# Saturated image barrier of Jones, Jennings and Jepsen: matching constants and the inner potential

## Result

Let $z$ point out of the metal, let $s=z-z_0$ be the distance from the image plane $z_0$, and let the potential energy $V$ of an electron be zero far out in the vacuum. In hartree units (energies in hartree, lengths in bohr) the barrier is

$$V(s)=-\frac{1-e^{-\lambda s}}{4s}\quad(s>0),\qquad V(s)=-\frac{U_0}{A\,e^{Bs}+1}\quad(s<0),$$

with $\lambda>0$. Here $U_0$ is the **inner potential**, the depth of the mean potential inside the metal below the vacuum level. If $4U_0>\lambda$, continuity of $V$ and $V'$ at $s=0$ gives

$$V(0)=-\frac{\lambda}{4},\qquad A=\frac{4U_0}{\lambda}-1,\qquad B=\frac{2U_0}{A}.$$

With energies in rydbergs and lengths still in bohr, the outer form is $-(1-e^{-\lambda s})/(2s)$, and the constants read $A=2U_0/\lambda-1$ and $B=U_0/A$.

The inner potential is not the work function $\Phi$. In a free-electron interior whose Fermi level lies $E_F$ above the mean potential,

$$U_0=\Phi+E_F .$$

## Model surface

The setting is the fine structure in very-low-energy electron diffraction (LEED) from W(100). It is represented by a model metal surface with a square mesh, so the numbers below belong to the model and not to tungsten. The potential is real and independent of energy. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| work function $\Phi$ | 4.5 eV |
| Fermi energy $E_F$ above the mean interior potential | 9.5 eV |
| saturation constant $\lambda$ | 1 per bohr |
| depth $d$ below $z_0$ at which the barrier joins the crystal | 3 bohr |
| side $a$ of the surface mesh | 3.2 Å |

The inner potential of the model is therefore 14 eV.

## Wrong attempt

**This attempt is wrong. Its constants must not be used.**

> An electron at the Fermi level needs the energy $\Phi$ to leave the metal. The barrier is therefore $\Phi$ high, and $U_0=\Phi$.
>
> In hartree units $\Phi$ is 0.165. The matching formulas then give
>
> $$A_w=\frac{4\Phi}{\lambda}-1,\qquad B_w=\frac{2\Phi}{A_w},$$
>
> that is, $A_w$ = −0.339 and $B_w$ = −0.977 per bohr.
>
> As a check, the inner form at $s=0$ equals $-\Phi/(A_w+1)=-\lambda/4$, and its slope there is $\lambda^2/8$. Both agree with the outer form, so the barrier is accepted.

**Wrong answer:** $A$ = −0.339, $B$ = −0.977 per bohr.

## Symptom

The check at $s=0$ cannot expose the slip. The formulas for $A$ and $B$ enforce continuity for whatever nonzero depth is inserted, provided $A\neq0$. The fault shows away from the matching point.

**The potential at the image plane lies below the supposed floor.** The outer form fixes $V(0)=-\lambda/4$, which is −6.80 eV. The attempt puts the interior level at $-\Phi$, which is −4.50 eV. A barrier that rises steadily from the interior level to the vacuum level cannot pass through a value below its starting level.

**The inner form has a pole.** Since $4\Phi<\lambda$ here, $-1<A_w<0$ and $B_w<0$. The denominator $A_we^{B_ws}+1$ vanishes at

$$s_p=-\frac{\ln|A_w|}{B_w}<0,$$

which is −1.11 bohr, inside the metal. On the vacuum side of $s_p$ the potential falls to $-\infty$. On the crystal side it comes down from $+\infty$ and tends to zero as $s\to-\infty$. The attempt does not even reproduce the interior level $-\Phi$ that it set out to impose.

**The interior holds no electrons.** This symptom also covers $\lambda<4\Phi$, where there is no pole and the interior level is $-\Phi$. The Fermi level lies at $-\Phi$ by the definition of the work function. The kinetic energy at the Fermi level is then zero, so $k_F=0$, and the free-electron density

$$n=\frac{k_F^3}{3\pi^2}$$

vanishes. With the assumed $E_F$ the same formula gives 1.33 × 10²³ electrons per cubic centimetre.

## Faulty line

The faulty line is "The barrier is therefore $\Phi$ high, and $U_0=\Phi$."

The work function is the distance from the Fermi level to the vacuum level. The constant $U_0$ is fixed by the limit of the inner form deep in the metal. For $A>0$ and $B>0$, $e^{Bs}\to0$ as $s\to-\infty$, so $V\to-U_0$. This limit must be the mean interior potential, which lies $E_F$ below the Fermi level. The line must read $U_0=\Phi+E_F$.

## Mended derivation

**Outer side.** For small $s$,

$$1-e^{-\lambda s}=\lambda s-\tfrac12\lambda^2s^2+O(s^3),$$

and division by $-4s$ gives

$$V(s)=-\frac{\lambda}{4}+\frac{\lambda^2}{8}\,s+O(s^2).$$

Hence $V(0^+)=-\lambda/4$ and $V'(0^+)=\lambda^2/8$.

**Value.** The inner form at $s=0$ is $-U_0/(A+1)$. Equating it to $-\lambda/4$ gives

$$A+1=\frac{4U_0}{\lambda}.$$

**Slope.** Differentiating the inner form gives

$$V'(s)=\frac{U_0AB\,e^{Bs}}{(A\,e^{Bs}+1)^2},\qquad V'(0^-)=\frac{U_0AB}{(A+1)^2}=\frac{AB\lambda^2}{16U_0}.$$

Equating this to $\lambda^2/8$ gives $AB=2U_0$, hence $B=2U_0/A$.

**Shape.** If $4U_0>\lambda$, both $A$ and $B$ are positive. The inner denominator then exceeds 1 and grows with $s$, so $V$ rises from $-U_0$ to $-\lambda/4$ without a pole. Outside,

$$\frac{1-e^{-\lambda s}}{4s}=\frac{\lambda}{4}\int_0^1e^{-\lambda st}\,dt,$$

which decreases with $s$. So $V$ continues to rise, from $-\lambda/4$ towards zero.

The distance $s$ from the image plane is varied in the plot of the mended barrier, with $\Phi$ = 4.5 eV, $E_F$ = 9.5 eV and $\lambda$ = 1 per bohr held fixed. The potential rises steadily from the interior level $-U_0$, crosses the Fermi level $-\Phi$ on the vacuum side of the image plane, and then approaches zero.

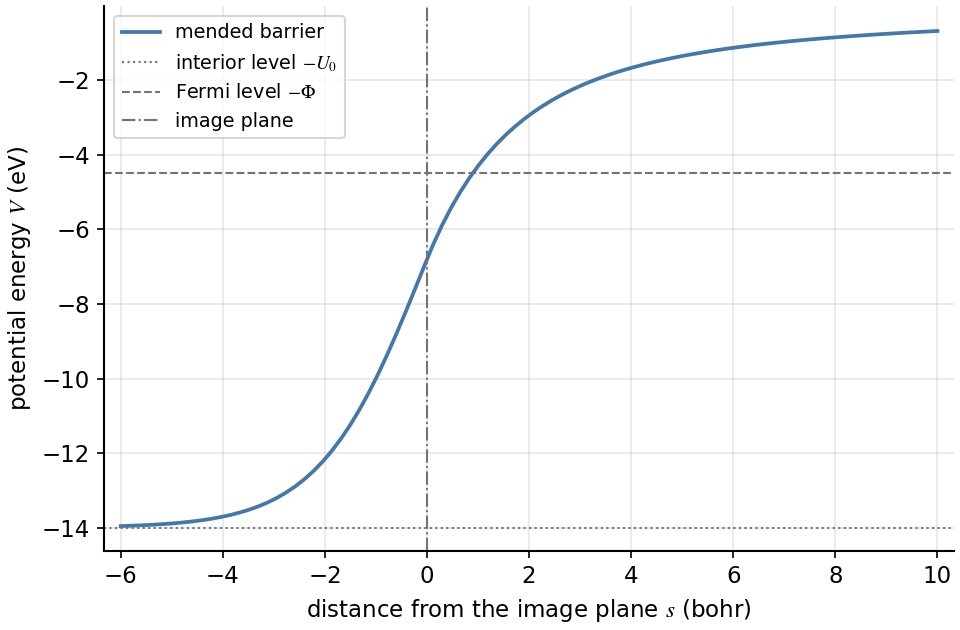

**Rydberg units.** An energy has twice its hartree number when expressed in rydbergs. Replacing the hartree number $U_0$ by half the rydberg number turns $4U_0/\lambda-1$ into $2U_0/\lambda-1$, and $2U_0/A$ into $U_0/A$. Lengths are unchanged, so $A$ and $B$ keep their numerical values.

**Numbers.** The model's inner potential is 0.514 hartree, and $4U_0>\lambda$ holds. The mended answer is $A$ = 1.06 and $B$ = 0.973 per bohr.

## Size of the error

The slip lowers $A$ by $4E_F/\lambda$, with $E_F$ in hartree. This is the difference of the two expressions for $A$. For the model surface:

| Quantity | Mended | With the slip |
|---|---|---|
| $A$ | 1.06 | −0.339 |
| $B$ (per bohr) | 0.973 | −0.977 |
| $V(-d)$ (eV) | −13.2 | 0.842 |
| inner round-trip phase at emergence (rad) | 5.32 | 2.68 |

At the joining plane the potential is wrong by 14.1 eV and has the wrong sign. The phase error is 2.65 rad, or 0.421 of a full cycle.

### What the phase means for the fine structure

At normal incidence with energy $E$ above the vacuum level, a diffracted beam with surface reciprocal vector $\mathbf g$ has the energy

$$\varepsilon=E-\frac{\hbar^2g^2}{2m}$$

left for motion along $z$. For the shortest nonzero vectors, $g=2\pi/a$, and the beams emerge into the vacuum at $E$ = 14.7 eV. Just below this energy $\varepsilon<0$, so the beam is turned back by the image tail and can be reflected again by the crystal.

Let $P$ be the semiclassical propagation phase of one round trip and $\theta$ the sum of the reflection phases. Each round trip multiplies the amplitude by a factor with phase $P+\theta$. Successive passes add in phase when

$$P+\theta=2\pi n,$$

with $n$ an integer. Neighbouring members of the series thus differ by one cycle in $P+\theta$. At fixed $\theta$, the error of 0.421 cycle is that fraction of the phase step from one member to the next. The comparison covers the propagation phase alone; $\theta$ is not evaluated for either barrier.

### Proof of the two phases

The outer potential is the same in both cases, so its contribution to $P$ cancels at equal $\varepsilon$. What remains is the stretch $s<0$, taken in the limit $\varepsilon\to0$, where $k=\sqrt{-2V}$ in hartree units.

For the mended barrier put $y=\sqrt{1+A\,e^{Bs}}$. Then

$$k=\frac{\sqrt{2U_0}}{y},\qquad ds=\frac{2y\,dy}{B(y^2-1)}.$$

With $y_0=\sqrt{1+A}$, $y_d=\sqrt{1+A\,e^{-Bd}}$ and $1/B=A/(2U_0)$,

$$P_{\rm in}=2\int_{-d}^{0}k\,ds=\frac{4A}{\sqrt{2U_0}}\left[\operatorname{artanh}\frac1{y_d}-\operatorname{artanh}\frac1{y_0}\right].$$

For the faulty barrier, $V>0$ on the crystal side of the pole, so $k$ is imaginary there. The stretch with real $k$ runs from $s_p$ to 0. On it, $y=\sqrt{1+A_we^{B_ws}}$ rises from 0 to $\sqrt{4\Phi/\lambda}<1$. The same substitution gives

$$P_{{\rm in},w}=2\int_{s_p}^{0}k\,ds=\frac{4|A_w|}{\sqrt{2\Phi}}\,\operatorname{artanh}\sqrt{\frac{4\Phi}{\lambda}}.$$

The integral is finite because $k$ grows only as $(s-s_p)^{-1/2}$ at the pole. These two expressions give the phases in the table.